\section{Sedimentation-limited particle content of a composite deposit}

This appendix derives the volume fraction $f$ of particles in a metal deposit that grows on an upward-facing horizontal cathode, when gravity delivers the particles and the deposit retains every sphere that arrives. The bath has the particle volume fraction $f_b$.

\subsection{Premises and conventions}

The coordinate $z$ points upward from the growing surface and moves with it. The velocity $v_s$ and the particle flux $J$ are positive toward the cathode. The premises are as follows.

\begin{enumerate}
\item The particles are equal rigid spheres of radius $a$ and density $\rho_p$. The liquid is Newtonian and incompressible, with viscosity $\mu$ and density $\rho_l<\rho_p$.
\item The suspension is dilute: each sphere moves as an isolated one in unbounded liquid, down to contact. Its inertia is omitted. The forces on it are weight, buoyancy, viscous drag and the thermal forces that cause Brownian motion.
\item Between the surface and the mixed bath lies a film of thickness $\delta$. Within it all quantities are uniform along the surface and steady in the moving frame. At $z=\delta$ the particle fraction is $f_b$.
\item No liquid volume passes into the solid, and the discharge of metal ions changes no liquid volume.
\item Every sphere that touches the surface stays there and is enclosed by metal. The deposit has no pores, and the number of partly enclosed spheres per area is steady.
\item The current density $i$, a positive magnitude averaged over the whole cathode area, serves metal deposition alone. Each metal atom takes $n$ electrons, and the metal has molar volume $V_m$.
\end{enumerate}

\subsection{Settling velocity}

The weight of a sphere less its buoyancy is
\begin{equation}
W=\frac{4}{3}\pi a^3(\rho_p-\rho_l)g .
\label{eq:weight}
\end{equation}
For a rigid sphere without slip in creeping flow, Stokes's law gives the drag $6\pi\mu a v_s$ at the velocity $v_s$ relative to the liquid. Without inertia the two forces balance, $6\pi\mu a v_s=W$, so that
\begin{equation}
v_s=\frac{W}{6\pi\mu a}=\frac{2(\rho_p-\rho_l)g a^2}{9\mu}.
\label{eq:stokes}
\end{equation}

\subsection{Motion of the liquid next to a growing surface}

Let $\phi(z)$ be the local particle volume fraction and $u(z)$ the vertical liquid velocity in the moving frame. In a steady film that is uniform along the surface, conservation of liquid volume reads
\begin{equation}
\frac{d}{dz}\left[(1-\phi)u\right]=0 .
\end{equation}
The bracket is therefore constant. It vanishes at the surface by premise 4, and $\phi<1$, so $u=0$ throughout the film. The liquid rises together with the surface, and the spheres approach the surface at $v_s$.

The same follows in a frame fixed to the cathode base. Let the surface rise at velocity $v$. A sphere that starts at height $H$ above the surface is at $H+(v-v_s)t$ after time $t$, while the surface is at $vt$. They meet at $t=H/v_s$, whatever the value of $v$. The growth of the deposit thus adds no term to the rate of capture.

\subsection{Particle flux}

The volume of particles that moves toward the cathode per area and time is the sum of settling and Brownian diffusion,
\begin{equation}
J=v_s\phi+D\frac{d\phi}{dz},\qquad D=\frac{k_BT}{6\pi\mu a},
\label{eq:flux}
\end{equation}
where $D$ is the Stokes--Einstein diffusivity at temperature $T$. The second term is positive because diffusion runs toward smaller $\phi$, which is downward when $\phi$ increases with $z$. Conservation of particles in the steady film makes $J$ independent of $z$. Multiplication of Eq.~\eqref{eq:flux} by $e^{v_sz/D}/D$ gives
\begin{equation}
\frac{d}{dz}\left(\phi\,e^{v_sz/D}\right)=\frac{J}{D}\,e^{v_sz/D}.
\end{equation}
Since every sphere that touches the surface leaves the suspension, $\phi(0)=0$. Integration from $0$ to $\delta$, with $\phi(\delta)=f_b$, yields
\begin{equation}
f_b\,e^{\mathrm{Pe}}=\frac{J}{v_s}\left(e^{\mathrm{Pe}}-1\right),
\qquad
\mathrm{Pe}=\frac{v_s\delta}{D}=\frac{W\delta}{k_BT},
\end{equation}
where the last form uses $v_s=W/(6\pi\mu a)$. Hence
\begin{equation}
J=\frac{v_sf_b}{1-e^{-\mathrm{Pe}}}.
\label{eq:film}
\end{equation}
The sedimentation limit is $\mathrm{Pe}\to\infty$, in which
\begin{equation}
J=v_sf_b .
\label{eq:limit}
\end{equation}
At finite $\mathrm{Pe}$ the flux exceeds this limit by the relative amount
\begin{equation}
\frac{J}{v_sf_b}-1=\frac{1}{e^{\mathrm{Pe}}-1}.
\label{eq:excess}
\end{equation}

\subsection{Metal growth and deposit composition}

Per area and time, $i/(ne)$ metal atoms are deposited, where $e$ is the elementary charge. Each occupies the volume $V_m/N_A$. With $F=N_Ae$, the volume of metal deposited per area and time is
\begin{equation}
v_m=\frac{iV_m}{nF}.
\label{eq:faraday}
\end{equation}
This is the growth velocity that the metal would have without particles.

By premise 5 the particle volume enters the deposit at the rate at which it arrives. The deposit has no pores, so its surface rises at
\begin{equation}
v=v_m+J .
\label{eq:growth}
\end{equation}
The particle fraction is the particle volume added divided by the total volume added, $f=J/(v_m+J)$, and the metal fraction is $1-f=v_m/(v_m+J)$. Their quotient is $J/v_m$. With Eq.~\eqref{eq:limit} this becomes
\begin{equation}
\boxed{\;\frac{f}{1-f}=\frac{v_sf_b}{v_m}
=\frac{2nF(\rho_p-\rho_l)g a^2f_b}{9\mu iV_m}\;}
\label{eq:result}
\end{equation}
or, solved for the particle fraction,
\begin{equation}
f=\frac{v_sf_b}{v_m+v_sf_b}.
\label{eq:fraction}
\end{equation}

Differentiation of Eq.~\eqref{eq:fraction}, with $v_s\propto a^2$ and $v_m\propto i$ and all other parameters fixed, gives
\begin{equation}
\frac{\partial\ln f}{\partial\ln a}=2(1-f),\qquad
\frac{\partial\ln f}{\partial\ln i}=-(1-f).
\label{eq:sens}
\end{equation}
A larger sphere at the same $f_b$ raises the particle content, and a larger current density lowers it.

\subsection{Numerical illustration: titania spheres in a tin solder bath}

The model system represents titania spheres of diameter 500 nm, hence $a=250$ nm, in a bath that deposits tin with the assumed electron number $n=2$. The material parameters and the film thickness are assumed round values, so the results are those of the model.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Status\\
\hline
Particle density $\rho_p$ & 4000 kg\,m$^{-3}$ & assumed\\
Liquid density $\rho_l$ & 1100 kg\,m$^{-3}$ & assumed\\
Viscosity $\mu$ & 0.0015 Pa\,s & assumed\\
Molar volume of metal $V_m$ & 16 cm$^3$\,mol$^{-1}$ & assumed\\
Film thickness $\delta$ & 0.05 mm & assumed\\
Bath volume fraction $f_b$ & 0.002 & given\\
Current density $i$ & 10 mA\,cm$^{-2}$ & given\\
Temperature $T$ & 300 K & given\\
Gravitational acceleration $g$ & 9.81 m\,s$^{-2}$ & given\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:stokes} gives $v_s=263$ nm\,s$^{-1}$. The Reynolds number $\rho_lv_sa/\mu$ is $10^{-7.3}$, which is far below one, as creeping flow requires. The film has $\mathrm{Pe}=22.5$, and by Eq.~\eqref{eq:excess} Brownian motion raises the flux above the sedimentation limit by the relative amount $10^{-9.8}$. Equation~\eqref{eq:limit} therefore applies to this model.

The particle flux is $v_sf_b=0.527$ nm\,s$^{-1}$, and Eq.~\eqref{eq:faraday} gives $v_m=8.29$ nm\,s$^{-1}$. Their ratio is
\begin{equation}
\frac{f}{1-f}=0.0635,
\qquad\text{so that}\qquad
f=0.0597.
\end{equation}
The model deposit contains 5.97 percent of particles by volume, 29.9 times the volume fraction in the bath, and its surface rises at 8.82 nm\,s$^{-1}$.

The particle fraction rises with the sphere diameter at all three current densities. The curves show $f$ from Eq.~\eqref{eq:fraction} against $2a$ for $i=5$, 10 and 20 mA\,cm$^{-2}$, with $f_b=0.002$ and the material parameters of the table held fixed. At equal diameter, the lowest current density gives the highest particle content.

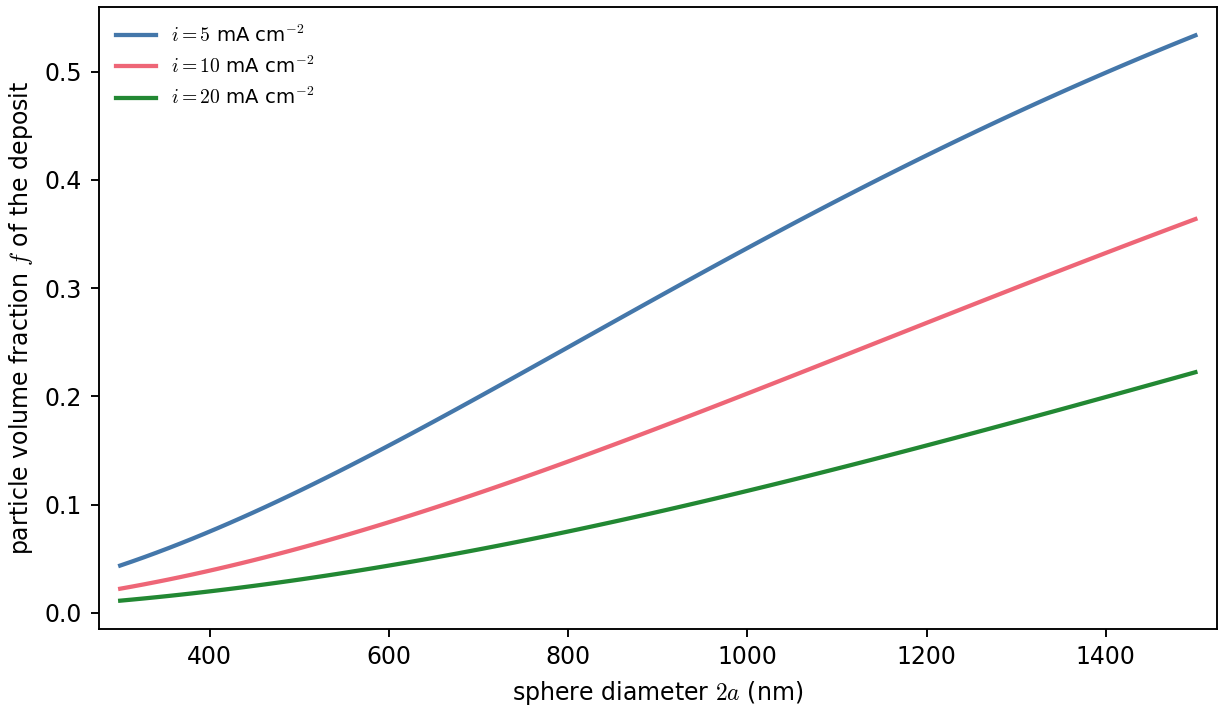

